\section*{Pad resistance of a distributed rail-clamp network}

\subsection*{Question}

A pad row of an image sensor has a narrow metal supply bus. At every pad, a clamp against electrostatic discharge (ESD) connects the bus to a return conductor. The following model applies.

\begin{itemize}
\item The bus nodes are numbered $n=\dots,-1,0,1,\dots$, and neighbouring nodes are joined by a bus resistance $R_b>0$.
\item Every clamp is switched on and obeys Ohm's law with on-resistance $R_c>0$.
\item The return conductor is an equipotential at zero voltage, and all currents are steady.
\item A current $I$ enters the bus at node 0 and leaves through the return conductor. The pad resistance is $R_p=V_0/I$, where $V_n$ is the voltage of node $n$.
\end{itemize}

The general statement for an interior node of an infinitely long row is
\begin{equation}
R_p=\frac{1}{\sqrt{\dfrac{1}{R_c^2}+\dfrac{4}{R_bR_c}}},
\qquad
R_p\to\frac{\sqrt{R_bR_c}}{2}\quad\mbox{for } \frac{R_b}{R_c}\to 0 .
\label{eq:general}
\end{equation}

Numerical data: pad pitch 120 $\mu$m, bus width 10 $\mu$m, injected current 1 A. The sheet resistance of the bus is assumed to be 0.05 $\Omega$ per square, and the clamp on-resistance is assumed to be 2 $\Omega$. The numerical results therefore belong to this model row.

\begin{enumerate}
\item[(a)] Replace a semi-infinite part of the row by one resistor $Z$. [4 marks]
\item[(b)] Build a three-node network with the pad resistance of the infinite row, and solve it. [5 marks]
\item[(c)] Derive the general statement without using $Z$, and compare. [5 marks]
\item[(d)] Evaluate the three-node network and check the current balance. [4 marks]
\item[(e)] Compare with short rows that have open ends, and with the limiting form. [4 marks]
\item[(f)] Find the bus width that gives a pad resistance of 0.4 $\Omega$. [3 marks]
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The terminating resistor.}
Let $Z_m$ be the resistance to the return conductor at the end node of a ladder with $m$ nodes, the clamp of that end node included. One node alone gives $Z_1=R_c$. Adding a node in front places its clamp in parallel with the series connection of $R_b$ and the old ladder:
\begin{equation}
\frac{1}{Z_{m+1}}=\frac{1}{R_c}+\frac{1}{R_b+Z_m}.
\label{eq:recursion}
\end{equation}
The second term is positive, so $Z_2<R_c=Z_1$. The right-hand side of (\ref{eq:recursion}) grows when $Z_m$ falls, so $Z_{m+1}<Z_m$ follows for all $m$ by induction. The sequence decreases and is bounded below by zero. It therefore has a limit $Z$, which satisfies
\begin{equation}
\frac{1}{Z}=\frac{1}{R_c}+\frac{1}{R_b+Z}.
\label{eq:fixed}
\end{equation}
Multiplication by $ZR_c(R_b+Z)$ gives $R_c(R_b+Z)=Z(R_b+Z)+ZR_c$, that is,
\begin{equation}
Z^2+R_bZ-R_bR_c=0 .
\label{eq:quadratic}
\end{equation}
The product of the two roots is $-R_bR_c<0$, so one root is positive and one is negative. A limit of positive resistances cannot be negative, hence
\begin{equation}
Z=\frac{S-R_b}{2},\qquad S=\sqrt{R_b^2+4R_bR_c}.
\label{eq:Z}
\end{equation}

\paragraph{(b) The three-node network.}
Keep the pad node and its two neighbours. Node 0 keeps its clamp $R_c$. At each of the nodes $-1$ and $1$, one resistor $Z$ to the return conductor replaces the clamp of that node and everything beyond it. Kirchhoff's current law at the three nodes reads
\begin{equation}
\left(\begin{array}{ccc}
\frac1Z+\frac1{R_b} & -\frac1{R_b} & 0\\[4pt]
-\frac1{R_b} & \frac1{R_c}+\frac2{R_b} & -\frac1{R_b}\\[4pt]
0 & -\frac1{R_b} & \frac1Z+\frac1{R_b}
\end{array}\right)
\left(\begin{array}{c}V_{-1}\\[4pt] V_0\\[4pt] V_1\end{array}\right)
=\left(\begin{array}{c}0\\[4pt] I\\[4pt] 0\end{array}\right).
\label{eq:matrix}
\end{equation}
The first and third rows give
\begin{equation}
V_{-1}=V_1=\lambda V_0,\qquad \lambda=\frac{Z}{R_b+Z}.
\label{eq:lambda}
\end{equation}
Since $1-\lambda=R_b/(R_b+Z)$, the middle row becomes
\begin{equation}
\frac{I}{V_0}=\frac1{R_c}+\frac{2(1-\lambda)}{R_b}
=\frac1{R_c}+\frac{2}{R_b+Z}.
\label{eq:middle}
\end{equation}
From (\ref{eq:Z}), $R_b+Z=(S+R_b)/2$. With $S^2-R_b^2=4R_bR_c$, the last term is
\begin{equation}
\frac{2}{R_b+Z}=\frac{4}{S+R_b}=\frac{4(S-R_b)}{S^2-R_b^2}
=\frac{S}{R_bR_c}-\frac{1}{R_c}.
\end{equation}
The two terms $1/R_c$ cancel, and
\begin{equation}
\frac{1}{R_p}=\frac{I}{V_0}=\frac{S}{R_bR_c}
=\sqrt{\frac1{R_c^2}+\frac4{R_bR_c}} .
\label{eq:three}
\end{equation}
This is the first part of (\ref{eq:general}), obtained from three nodes for every positive $R_b$ and $R_c$.

\paragraph{(c) The infinite row.}
Kirchhoff's current law at node $n$ of the full row is
\begin{equation}
A\,V_n-\frac{V_{n+1}+V_{n-1}}{R_b}=I\,\delta_{n0},
\qquad A=\frac1{R_c}+\frac2{R_b},
\label{eq:row}
\end{equation}
where $\delta_{n0}$ is 1 for $n=0$ and 0 otherwise. The voltages are required to stay bounded along the row. With $B=2/R_b$, a bounded solution is
\begin{equation}
V_n=\frac{I}{2\pi}\int_{-\pi}^{\pi}\frac{e^{in\theta}}{A-B\cos\theta}\,d\theta .
\label{eq:fourier}
\end{equation}
Inserting it into (\ref{eq:row}) multiplies the integrand by $A-B\cos\theta$. What remains is the integral of $e^{in\theta}$, which equals $2\pi\delta_{n0}$.

The bounded solution is unique. The difference $d_n$ of two bounded solutions obeys $A\,d_n=(d_{n+1}+d_{n-1})/R_b$. If $D$ is the least upper bound of all $|d_n|$, then $D\le (B/A)D$. Since $B<A$, this requires $D=0$.

For $A>B>0$ the standard integral
\begin{equation}
\frac1{2\pi}\int_{-\pi}^{\pi}\frac{d\theta}{A-B\cos\theta}=\frac1{\sqrt{A^2-B^2}}
\end{equation}
gives $R_p=1/\sqrt{A^2-B^2}$, and
\begin{equation}
A^2-B^2=\left(\frac1{R_c}+\frac2{R_b}\right)^2-\frac4{R_b^2}
=\frac1{R_c^2}+\frac4{R_bR_c}.
\end{equation}
The infinite row and the three-node network thus have the same pad resistance. Their neighbour voltages agree as well. The middle row of (\ref{eq:matrix}) and equation (\ref{eq:row}) at $n=0$ are the same relation between $I$, $V_0$ and $V_1=V_{-1}$, so equal $I$ and $V_0$ imply equal $V_1$.

\paragraph{(d) Numbers.}
The bus segment between two pads is a uniform strip, and its resistance is the sheet resistance times length over width:
\begin{equation}
R_b=0.05\,\Omega\times\frac{120\,\mu\mathrm{m}}{10\,\mu\mathrm{m}}=0.600\,\Omega .
\end{equation}
Equations (\ref{eq:Z}), (\ref{eq:lambda}) and (\ref{eq:three}) then give
\begin{equation}
Z=0.8358\,\Omega,\qquad \lambda=0.5821,\qquad R_p=0.5283\,\Omega .
\end{equation}
At 1 A the node voltages are $V_0=0.5283$ V and $V_{\pm1}=0.3075$ V. The clamp at the pad carries $V_0/R_c=0.2641$ A, and each terminating resistor carries $V_1/Z=0.3679$ A. The pad clamp and the two terminating resistors together carry the injected current.

The current in a terminating resistor is the sum of the currents in all clamps on its side. In the infinite row each further node is again the end node of a semi-infinite ladder, so $V_n=V_0\lambda^{|n|}$. The sum over all clamps is
\begin{equation}
\sum_{n=-\infty}^{\infty}\frac{V_0\lambda^{|n|}}{R_c}
=\frac{V_0}{R_c}\,\frac{1+\lambda}{1-\lambda}
=\frac{V_0}{R_c}\,\frac{R_b+2Z}{R_b}
=\frac{V_0S}{R_bR_c}=I ,
\end{equation}
as current conservation demands.

\paragraph{(e) Open ends and the limiting form.}
A row with $m$ ordinary nodes on each side of the pad and nothing beyond them has the pad resistance
\begin{equation}
R^{(m)}=\left(\frac1{R_c}+\frac2{R_b+Z_m}\right)^{-1},
\label{eq:open}
\end{equation}
with $Z_m$ from (\ref{eq:recursion}). Because $Z_m$ decreases towards $Z$, $R^{(m)}$ decreases towards $R_p$. This is the sense in which (\ref{eq:general}) describes a long row.

For the limiting form, write $S=2\sqrt{R_bR_c}\,\sqrt{1+R_b/(4R_c)}$ in (\ref{eq:three}):
\begin{equation}
R_p=\frac{\sqrt{R_bR_c}}{2}\,\frac{1}{\sqrt{1+R_b/(4R_c)}} .
\label{eq:factor}
\end{equation}
The last factor tends to 1 for $R_b/R_c\to0$, which proves the second part of (\ref{eq:general}). For $R_b>0$ the factor is below 1, so the limiting form overestimates $R_p$.

\begin{center}
\begin{tabular}{lc}
\hline
Network or formula & Pad resistance ($\Omega$)\\
\hline
3 nodes, open ends & 0.7879\\
5 nodes, open ends & 0.6039\\
7 nodes, open ends & 0.5528\\
3 nodes, ends terminated by $Z$ & 0.5283\\
Infinite row, integral (\ref{eq:fourier}) & 0.5283\\
Limiting form $\sqrt{R_bR_c}/2$ & 0.5477\\
\hline
\end{tabular}
\end{center}

Here $R_b/R_c=0.300$, and the limiting form lies 3.68 \% above $R_p$. The terminated three-node network reproduces the infinite row, while the open three-node row lies 49.1 \% above it. The difference comes from the end resistors: $Z$ in one case, $R_c$ in the other.

Open rows of 3, 5 and 7 nodes and the limiting form are compared with the infinite row through the percentage by which each exceeds $R_p$, which depends only on the plotted ratio $R_b/R_c$. As this ratio grows, the excess of the open rows falls, while that of the limiting form rises. At the model row, $R_b/R_c=0.300$, the limiting form is the closest of the four, but at larger ratios the open rows overtake it one after another, the longest first.

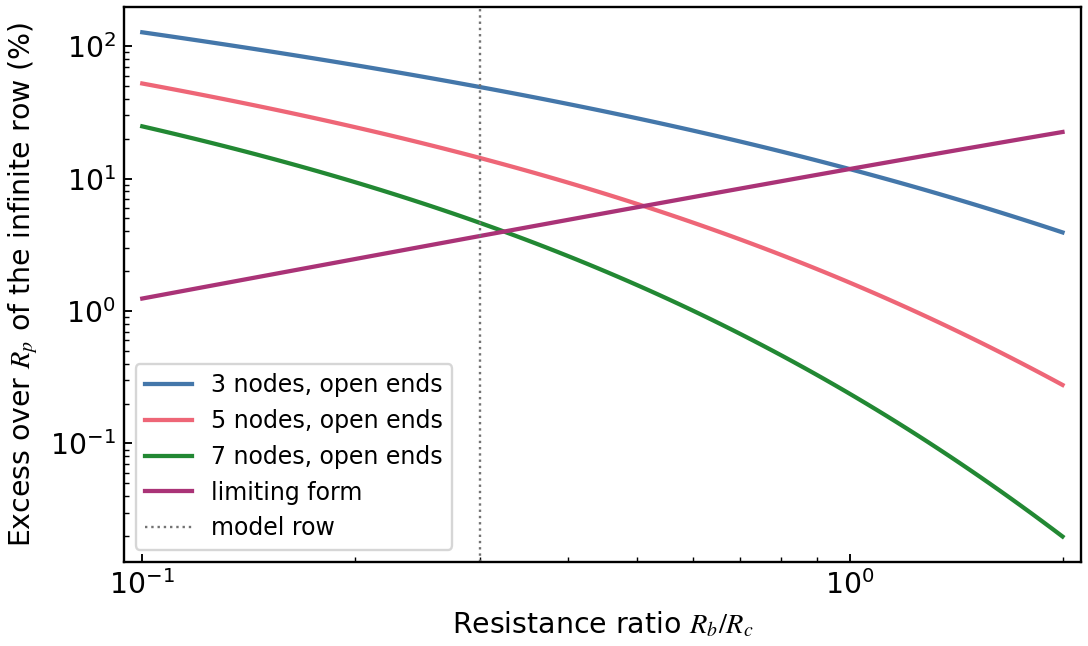

\paragraph{(f) Bus width for a required pad resistance.}
Squaring (\ref{eq:three}) and solving for $R_b$ gives, for $R_p<R_c$,
\begin{equation}
R_b=\frac{4R_cR_p^2}{R_c^2-R_p^2}.
\label{eq:design}
\end{equation}
For $R_p=0.4\,\Omega$ this is $R_b=0.333\,\Omega$. At the same pitch and sheet resistance, the bus width is
\begin{equation}
w=0.05\,\Omega\times\frac{120\,\mu\mathrm{m}}{0.333\,\Omega}=18\,\mu\mathrm{m}.
\end{equation}
By (\ref{eq:three}), $R_p$ falls when $R_b$ falls at fixed $R_c$. Every greater width therefore gives a pad resistance below 0.4 $\Omega$ in this model.